\section*{Why does the end of a narrow line print short, and why does a separate cut avoid it?}

\textbf{Question.} I draw a long bright line of width $w$ and blur it with a Gaussian of standard deviation $b$. I then set the print threshold so that the line comes out at its drawn width. The sides are now where I drew them, but the ends are not: each one has moved back into the line. How far does an end retract, and what does this do to the gap between two lines that face each other tip to tip? Why can I not remove the error with the dose, and what changes if I print one continuous line and cut it in a second exposure? My case is a 12 nm line with a chemical blur of 6 nm.

\bigskip
\textbf{Answer.} On its axis, each end retracts by
\begin{equation}
P=\sqrt2\,b\;\operatorname{erfinv}\!\left(\frac{\operatorname{erf}(2a)}{\operatorname{erf}(a)}-1\right),
\qquad a=\frac{w}{2\sqrt2\,b},
\label{eq:result}
\end{equation}
and a tip-to-tip gap grows by $2P$ when the two ends do not interact. The derivation follows.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The drawn exposure is 1 inside a bright feature and 0 outside it.
\item Blur is a linear convolution with the normalized isotropic Gaussian $k(x)k(y)$, where
\begin{equation}
k(x)=\frac{1}{\sqrt{2\pi}\,b}\,e^{-x^2/(2b^2)} .
\end{equation}
The blur length $b$ is thus the standard deviation along each axis.
\item A point prints if its blurred exposure $I$ is at least a threshold $t$, which is the same at all points.
\item The value of $t$ is set so that the line, far from its ends, prints at its drawn width $w$.
\item The line is long: one end is treated as the end of a semi-infinite line. It has no neighbours at its sides.
\end{enumerate}

The $x$ axis runs along the middle of the line. The drawn line fills $x<0$, $|y|<w/2$, so its drawn end is at $x=0$. Retraction is counted positive towards negative $x$. The error function is
\begin{equation}
\operatorname{erf}(z)=\frac{2}{\sqrt\pi}\int_0^z e^{-s^2}\,ds ,
\end{equation}
with $\operatorname{erfc}=1-\operatorname{erf}$, and $\operatorname{erfinv}$ is the inverse of $\operatorname{erf}$.

\subsection*{Step 1: the blurred image}

The drawn line is a function of $x$ times a function of $y$, and so is the kernel. The convolution therefore factorizes:
\begin{equation}
I(x,y)=H(x)\,W(y),
\label{eq:image}
\end{equation}
\begin{equation}
H(x)=\int_{-\infty}^{0}k(x-x')\,dx'
=\frac12\left[1-\operatorname{erf}\!\left(\frac{x}{\sqrt2\,b}\right)\right],
\label{eq:H}
\end{equation}
\begin{equation}
W(y)=\int_{-w/2}^{w/2}k(y-y')\,dy'
=\frac12\left[\operatorname{erf}\!\left(\frac{w/2+y}{\sqrt2\,b}\right)
+\operatorname{erf}\!\left(\frac{w/2-y}{\sqrt2\,b}\right)\right].
\label{eq:W}
\end{equation}
Both integrals follow from the substitution $s=(x-x')/(\sqrt2\,b)$, or the same with $y$.

The factor $H$ falls strictly from 1 to 0 as $x$ increases, since $H'(x)=-k(x)<0$. The factor $W$ is even in $y$, and
\begin{equation}
W'(y)=k(y+w/2)-k(y-w/2) .
\end{equation}
For $y>0$ the point $y+w/2$ lies farther from zero than $y-w/2$ does, so $W'(y)<0$. Hence $W$ falls strictly on both sides of the axis.

\subsection*{Step 2: the threshold that prints the width on size}

Far inside the line, $x\to-\infty$ and $H\to1$, so $I\to W(y)$. Since $W$ falls strictly with $|y|$, the region $W(y)\ge t$ is $|y|\le w/2$ precisely when $t=W(w/2)$. Equation \eqref{eq:W} then gives
\begin{equation}
t=\frac12\operatorname{erf}\!\left(\frac{w}{\sqrt2\,b}\right)=\frac12\operatorname{erf}(2a).
\label{eq:t}
\end{equation}
On the axis the same equation gives
\begin{equation}
W(0)=\operatorname{erf}\!\left(\frac{w}{2\sqrt2\,b}\right)=\operatorname{erf}(a).
\label{eq:W0}
\end{equation}

\subsection*{Step 3: why the drawn end does not print}

At the middle of the drawn end, $H(0)=1/2$, so the exposure is $\operatorname{erf}(a)/2$. Its shortfall from the threshold is
\begin{equation}
t-I(0,0)=\frac12\left[\operatorname{erf}(2a)-\operatorname{erf}(a)\right]
=\int_{w/2}^{w}k(y)\,dy>0 .
\end{equation}
This integral has a direct reading. A point on the side of a long line collects the kernel's weight over distances from 0 to $w$ across the line. The middle of the end collects half the weight between $-w/2$ and $w/2$, which equals the weight from 0 to $w/2$. The missing part is the weight from $w/2$ to $w$. The end must therefore move back to where the exposure is higher.

\subsection*{Step 4: the retraction}

Let the printed end on the axis be at $x=-P$. There $H(-P)\,W(0)=t$. With \eqref{eq:H}, \eqref{eq:t} and \eqref{eq:W0},
\begin{equation}
\frac12\left[1+\operatorname{erf}\!\left(\frac{P}{\sqrt2\,b}\right)\right]\operatorname{erf}(a)
=\frac12\operatorname{erf}(2a).
\end{equation}
Define $r=\operatorname{erf}(2a)/\operatorname{erf}(a)$. Division by $\operatorname{erf}(a)/2$ leaves
\begin{equation}
\operatorname{erf}\!\left(\frac{P}{\sqrt2\,b}\right)=r-1 .
\label{eq:cond}
\end{equation}

It remains to show that this has a positive, finite solution. Since $\operatorname{erf}$ increases, $r>1$. Since $e^{-s^2}$ falls for $s>0$, its integral from $a$ to $2a$ is smaller than its integral from 0 to $a$. Hence $\operatorname{erf}(2a)<2\operatorname{erf}(a)$ and $r<2$. The right side of \eqref{eq:cond} thus lies between 0 and 1, and inverting $\operatorname{erf}$ gives \eqref{eq:result}. The solution is unique because $H$ is strictly monotonic.

\subsection*{Step 5: narrower lines retract more}

Equation \eqref{eq:result} shows that $P/b$ depends on $w/b$ alone, through $r$. To find the direction of the dependence, define
\begin{equation}
\varphi(z)=\frac{z\operatorname{erf}'(z)}{\operatorname{erf}(z)}
=\frac{z\,e^{-z^2}}{\int_0^z e^{-s^2}ds}
=\left[\int_0^1 e^{z^2(1-v^2)}\,dv\right]^{-1},
\end{equation}
where the last form uses $s=zv$. The integrand grows with $z$ for every $v$ between 0 and 1, so $\varphi$ falls strictly. The logarithmic derivative of $r$ is then
\begin{equation}
\frac{a}{r}\frac{dr}{da}=\varphi(2a)-\varphi(a)<0 .
\end{equation}
At fixed blur, a smaller $w$ gives a smaller $a$, a larger $r$ and a larger $P$. At fixed width, a larger $b$ raises both the prefactor and the inverse error function in \eqref{eq:result}, so $P$ grows again. As $w/b\to0$, $r\to2$ and $P/b$ grows without bound. As $w/b\to\infty$, $r\to1$ and $P/b\to0$.

\subsection*{Step 6: the shape of the tip}

The same threshold condition at a height $y$ inside the line, $|y|<w/2$, reads $H(x)W(y)=t$. The retraction at that height is
\begin{equation}
P(y)=\sqrt2\,b\;\operatorname{erfinv}\!\left(\frac{\operatorname{erf}(2a)}{W(y)}-1\right),
\qquad P(0)=P .
\label{eq:shape}
\end{equation}
Because $W$ is largest on the axis, $P$ is the smallest retraction of the whole tip. Towards $|y|=w/2$, $W(y)$ approaches $t=\operatorname{erf}(2a)/2$, the argument approaches 1, and $P(y)$ grows without bound. The printed tip is rounded, and \eqref{eq:result} locates its foremost point.

\subsection*{Step 7: two tips facing each other}

Now draw two such lines on one axis, with a gap $g$ between their ends, and put $x=0$ at the middle of the gap. Blur is linear, so the exposures add. On the axis,
\begin{equation}
I(x,0)=\operatorname{erf}(a)\,F(x),\qquad
F(x)=H\!\left(\frac g2+x\right)+H\!\left(\frac g2-x\right).
\end{equation}
For $x>0$ the derivative is $F'(x)=k(g/2-x)-k(g/2+x)>0$, so the exposure is lowest at the middle of the gap and rises strictly on either side. A gap prints if the middle stays below threshold:
\begin{equation}
F(0)=\operatorname{erfc}\!\left(\frac{g}{2\sqrt2\,b}\right)<\frac r2 .
\label{eq:open}
\end{equation}
Its printed width $G$ on the axis then follows from $F(G/2)=r/2$, or
\begin{equation}
\operatorname{erfc}\!\left(\frac{g-G}{2\sqrt2\,b}\right)
+\operatorname{erfc}\!\left(\frac{g+G}{2\sqrt2\,b}\right)=r .
\label{eq:gap}
\end{equation}
The second term is the exposure that one printed tip receives from the opposite line. Two ends that do not interact are ends for which this term is dropped. Since $\operatorname{erfc}(-z)=1+\operatorname{erf}(z)$, what remains is \eqref{eq:cond} with $(G-g)/2$ in place of $P$. Therefore
\begin{equation}
G=g+2P\qquad\text{(ends that do not interact)}.
\label{eq:twice}
\end{equation}
With the second term kept, the first must be smaller than $r$, which means $G<g+2P$. Exposure from the opposite line pulls each tip forward. As $g\to\infty$ the second term vanishes and $G-g\to2P$.

\subsection*{Step 8: what dose and drawn length can correct}

Multiplying the exposure by a dose factor $D$ changes the printing condition to $I\ge t/D$. To put the end of a single line back at $x=0$ on the axis, one needs $t/D=I(0,0)=\operatorname{erf}(a)/2$. This is below $W(w/2)$, so the line then prints wider than $w$. One dose cannot put both the width and the end on size.

Alternatively, one can lengthen the drawn line by $P$. For an end that does not interact with another, this shifts the image along $x$ and puts the foremost point of the tip on target. A shift leaves the contour's shape unchanged, so the rounding in \eqref{eq:shape} remains.

\subsection*{Step 9: line and cut}

Print the line without an end in the first exposure. In a second exposure, print a bright strip of width $g$ that crosses the line at a right angle and is long in the $y$ direction. Let the two exposures be blurred and thresholded separately, with the same $b$, and let the final line be what the first prints minus what the second prints.

The sides of the strip now define the gap. Step 2 applies to the strip with $w$ replaced by $g$ and the axes exchanged: at the threshold
\begin{equation}
t_{\mathrm c}=\frac12\operatorname{erf}\!\left(\frac{g}{\sqrt2\,b}\right)
\end{equation}
it prints at width $g$. The gap is therefore
\begin{equation}
G_{\mathrm{cut}}=g
\end{equation}
at every height $y$ across the line. The growth by $2P$ is gone, and so is the rounding, because the ends of the strip lie far from the line. Each exposure has its own threshold, so line width and gap are both on size.

\subsection*{Numerical illustration}

Take $w=$ 12 nm and read the chemical blur as the standard deviation, $b=$ 6 nm. Then
\begin{equation}
a=0.707,\qquad \operatorname{erf}(a)=0.683,\qquad \operatorname{erf}(2a)=0.954,\qquad r-1=0.398.
\end{equation}
Equation \eqref{eq:result} gives a retraction on the axis of
\begin{equation}
P=3.13\ \text{nm}
\end{equation}
per end. Halfway between the axis and the side of the line, at $y=w/4$, equation \eqref{eq:shape} gives 4.32 nm. Restoring the end of a single line by dose alone would widen the line from 12 nm to 16.6 nm.

Now let two such lines face each other across a drawn gap $g=$ 12 nm. Condition \eqref{eq:open} is met, since its left side is 0.317 and its right side 0.699. Without interaction the gap grows by $2P=$ 6.26 nm, to 18.26 nm. Equation \eqref{eq:gap}, which includes the exposure from the opposite line, gives 18.05 nm. A line-and-cut sequence with a strip of the same drawn width gives a gap of 12 nm.

Two facing tips, with and without their interaction, are compared with a line-and-cut sequence in the figure, which plots the printed gap against the drawn gap $g$ for $w=$ 12 nm and $b=$ 6 nm. At wide gaps the full result for two tips runs along $g+2P$, while the cut stays on size. At narrow gaps the exposure from the opposite line pulls the full result well below $g+2P$, so a fixed correction of $2P$ no longer describes the gap.

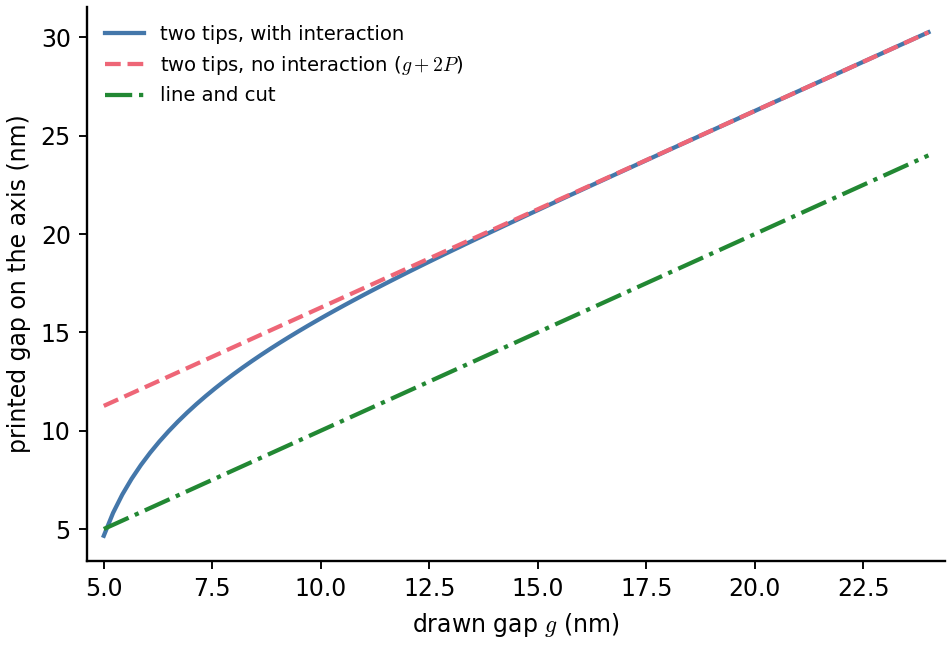

